# Locating an oxide trap by forward and reverse drain bias: limits and scaling

## Premises

An nMOSFET has channel length $L$ and a uniform, charge-free oxide of thickness $t$ and capacitance $C_{ox}$ per area. An electron trap lies at depth $x$ from the channel and distance $y$ from the forward source. The gate voltage $V_G$ is fixed, the terminal acting as source is grounded, and $\phi_t=kT/q$ with $q>0$.

- The channel is uniform and gradual ($t\ll L$), with constant mobility and depletion charge. The trap does not perturb it.
- Its electrons form a Boltzmann sheet of charge magnitude $Q\propto e^{(\psi-V)/\phi_t}$. Here $\psi$ is the surface potential, and the quasi-Fermi level $E_F$ lies $qV$ below that of the source.
- The trap level $E_T$ follows the local electrostatic potential.
- The mean capture and emission times obey detailed balance with the adjacent channel: $\tau_c/\tau_e\propto e^{(E_T-E_F)/kT}$.

Let $d_F$ and $d_R$ be the rises of $\ln(\tau_c/\tau_e)$ when $V_D$ is applied forward and with source and drain exchanged.

## Dimensionless groups

Define the overdrive $U=Q_0/C_{ox}$, with $Q_0$ the sheet charge at $V_D=0$. Four lengths and three voltages give five groups. The gradual-channel premise removes $t/L$, leaving

$$\xi=\frac xt,\qquad \eta=\frac yL,\qquad g=\frac U{\phi_t},\qquad v=\frac{V_D}{\phi_t}.$$

Put $s=1-Q/Q_0$. Gate charge balance gives $\Delta\psi=Us$, so the Boltzmann law gives

$$V/\phi_t=gs-\ln(1-s).\tag{1}$$

The oxide potential is linear in depth, so $E_T$ falls by $q(1-\xi)Us$ while $E_F$ falls by $qV$. The rise is

$$d=\xi gs-\ln(1-s).\tag{2}$$

The current, proportional to $Q\,dV/dy$, is independent of $y$. With $a=g/(g+1)$, (1) gives $(1-s)\,dV=\phi_t(g+1)(1-as)\,ds$. Integrating from the source,

$$s-\frac{as^2}{2}=\eta j,\qquad s=\frac{2\eta j}{1+\sqrt{1-2a\eta j}},\qquad j=s_D-\frac{as_D^2}{2}.\tag{3}$$

At the drain, (1) gives $s_D=1-W(ge^{g-v})/g$, with $W$ the principal Lambert function. Equations (2) and (3) yield $d_F$; replacing $\eta$ by $1-\eta$ yields $d_R$.

## Small drain bias

Expanding in $\eta j$,

$$d_F=(1+\xi g)\,\eta j\left[1+\tfrac12b\eta j+\dots\right],\qquad b=a+\frac1{1+\xi g}.\tag{4}$$

For $\epsilon=V_D/(U+\phi_t)\ll1$, (1) gives $s_D=\epsilon-(1-a)\epsilon^2/2+\dots$, hence $j=\epsilon-\epsilon^2/2+\dots$. Define the estimates $\hat\eta=d_F/(d_F+d_R)$ and $\hat\xi=(d_F+d_R)/v$. To first order in $\epsilon$,

$$\hat\eta=\eta+\tfrac12\epsilon b\,\eta(1-\eta)(2\eta-1),\tag{5}$$

$$\hat\xi=\xi_e\left\{1-\tfrac12\epsilon\left[1-b\left(\eta^2+(1-\eta)^2\right)\right]\right\},\qquad \xi_e=\xi+\frac{1-\xi}{g+1}.\tag{6}$$

The leading terms give the locating rules:

$$\boxed{\frac yL=\frac{d_F}{d_F+d_R},\qquad d_F+d_R=\frac{q\,xV_D}{kT\,t}}$$

The first holds for $\epsilon\ll1$ at any $g$. The second holds if, in addition, $\xi g\gg1$.

## Overdrive, depth and position

**Overdrive.** For $g\gg1$, $\xi_e\simeq\xi+(1-\xi)/g$. For $g\ll1$, $\xi_e\simeq1-(1-\xi)g$, so every trap appears near the gate. The sensitivity $\partial\xi_e/\partial\xi=a$ passes through $1/2$ at $g=1$. The offset is removed by

$$\xi=\xi_e-(1-\xi_e)/g.\tag{7}$$

**Depth.** As $\xi\to0$, $\xi_e$ approaches the floor $1/(g+1)$ with relative correction $\xi g$. As $\xi\to1$, the offset vanishes linearly in $1-\xi$. Offset and true depth are equal at $x_c=t/(g+2)$.

**Position.** Near the source, (4) makes $d_F$ linear in $\eta$ at any bias, with relative correction $b\eta j/2$. The same holds for $d_R$ in $1-\eta$ near the drain. The correction in (5) displaces the estimate toward the nearer contact. Its magnitude peaks at $\eta=1/2\pm1/(2\sqrt3)$, where it is $\epsilon b/(12\sqrt3)$. At mid-channel, symmetry gives $\hat\eta=1/2$ at every bias.

**Size.** At fixed dimensionless groups, position errors scale as $L$ and depth errors as $t$.

## Large drain bias

Keep the premises and let $v\to\infty$ at fixed $g$ and $0<\eta<1$. Then $1-s_D\simeq e^{g-v}$ and $j\simeq1-a/2-(1-a)e^{g-v}$. Let $s_\infty$ and $d_\infty$ follow from (3) and (2) with $j=1-a/2$. Linearising,

$$d_F\simeq d_\infty-\eta\,\frac{\xi g+1/(1-s_\infty)}{1+g(1-s_\infty)}\,e^{g-v}.$$

Both rises saturate, so $\hat\xi$ falls as $1/V_D$. At mid-channel the linear law $d_F=\xi_ev/2$ meets the plateau at

$$V_\times=2\phi_td_\infty/\xi_e.$$

For $g\to\infty$ at fixed $\xi>0$, $s_\infty\to1-1/\sqrt2$ and $V_\times\simeq(2-\sqrt2)U$. For $g\to0$, $s_\infty\to1/2$ and $V_\times\to2\phi_t\ln2$.

## Counting limit

Record $N\gg1$ independent, exponentially distributed dwell times per state at each of the three biases: zero, forward and reverse. Each $\ln(\tau_c/\tau_e)$ then has variance $2/N$ to leading order. The zero-bias value enters $S=d_F+d_R$ twice, so $S$ has variance $(1+1+4)(2/N)=12/N$. At mid-channel, linear error propagation gives $\sigma_y=L/(S\sqrt N)$.

There $\hat\xi$, as an estimate of $\xi_e$, has relative noise $\sqrt{12/N}/(\xi_ev)$ and, by (6), a relative deficit $\epsilon(2-b)/4$. The two are equal, and their sum of squares is least, at

$$V_*=2\phi_t\left[\frac{g+1}{\xi_e(2-b)}\right]^{1/2}\left(\frac{12}{N}\right)^{1/4},$$

provided $V_*\ll(2-b)(U+\phi_t)$.

## Numbers for a mid-channel trap

Take $L=$ 1 µm, $t=$ 10 nm, $y=$ 0.5 µm and $T=$ 300 K. The model's assumed parameters are $x=$ 2 nm, $U=$ 1 V and $N=$ 10000. Then $g=$ 38.7, $b=$ 1.09 and $t\xi_e=$ 2.20 nm.

| $V_D$ (V) | $\epsilon$ | $d_F=d_R$ | $t\hat\xi$ from (2), (3) (nm) | $t\hat\xi$ from (6) (nm) |
|---|---|---|---|---|
| 0.01 | 0.00975 | 0.0425 | 2.20 | 2.20 |
| 0.1 | 0.0975 | 0.416 | 2.15 | 2.15 |
| 0.5 | 0.487 | 1.82 | 1.88 | 1.96 |
| 2 | 1.95 | 2.68 | 0.693 | outside range |

The crossovers are $x_c=$ 0.246 nm, $V_*=$ 0.135 V and $V_\times=$ 0.629 V. The plateau is $d_\infty=$ 2.68.

The apparent depth $t\hat\xi$ from (2) and (3) is compared in the figure with the first-order form (6) and with the linear law and plateau, as $V_D$ varies for the mid-channel trap at $x=$ 2 nm and $U=$ 1 V. At small bias it exceeds the true depth, tending to $t\xi_e=$ 2.20 nm, and (6) still follows it closely at $V_*$. Beyond $V_\times$ the rises saturate, so the apparent depth falls as $1/V_D$, well below both $x$ and the value from (6).

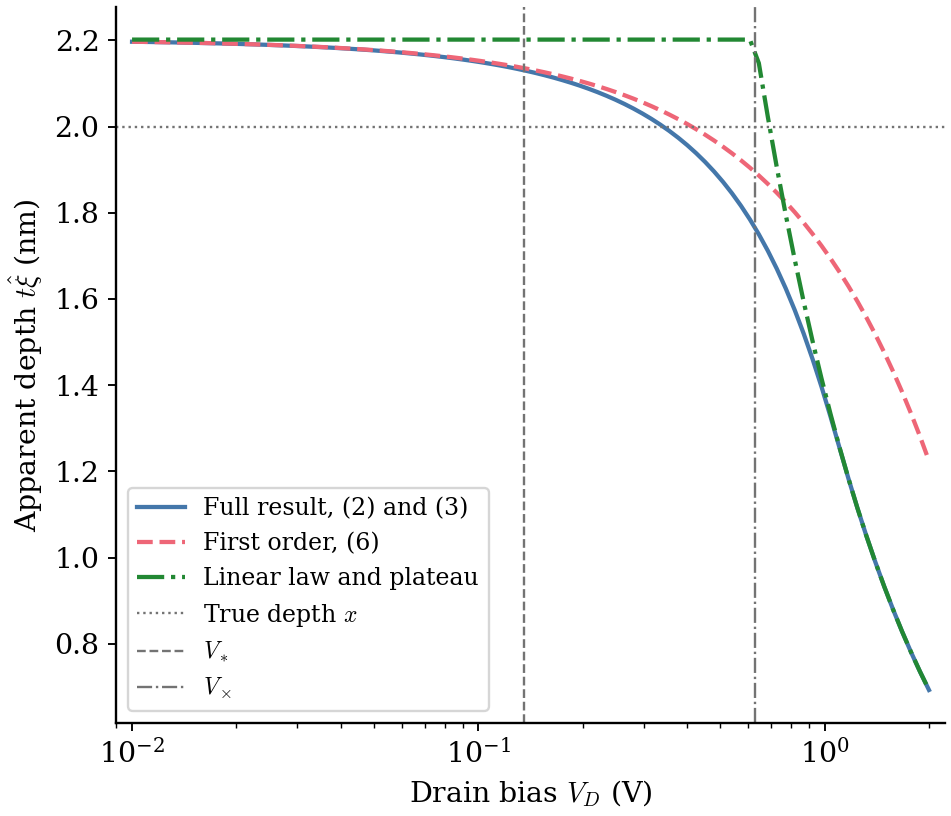

At $V_D=$ 0.1 V the boxed rule predicts $S=$ 0.774, against 0.832 from (2) and (3). Inserting $\hat\xi$ for $\xi_e$ in (7) corrects the apparent depth from 2.15 nm to 1.95 nm; the remaining deficit is the finite-bias term. The position has a counting error $\sigma_y=$ 12 nm. This exceeds the largest displacement that (5) gives anywhere along the channel, 5.1 nm.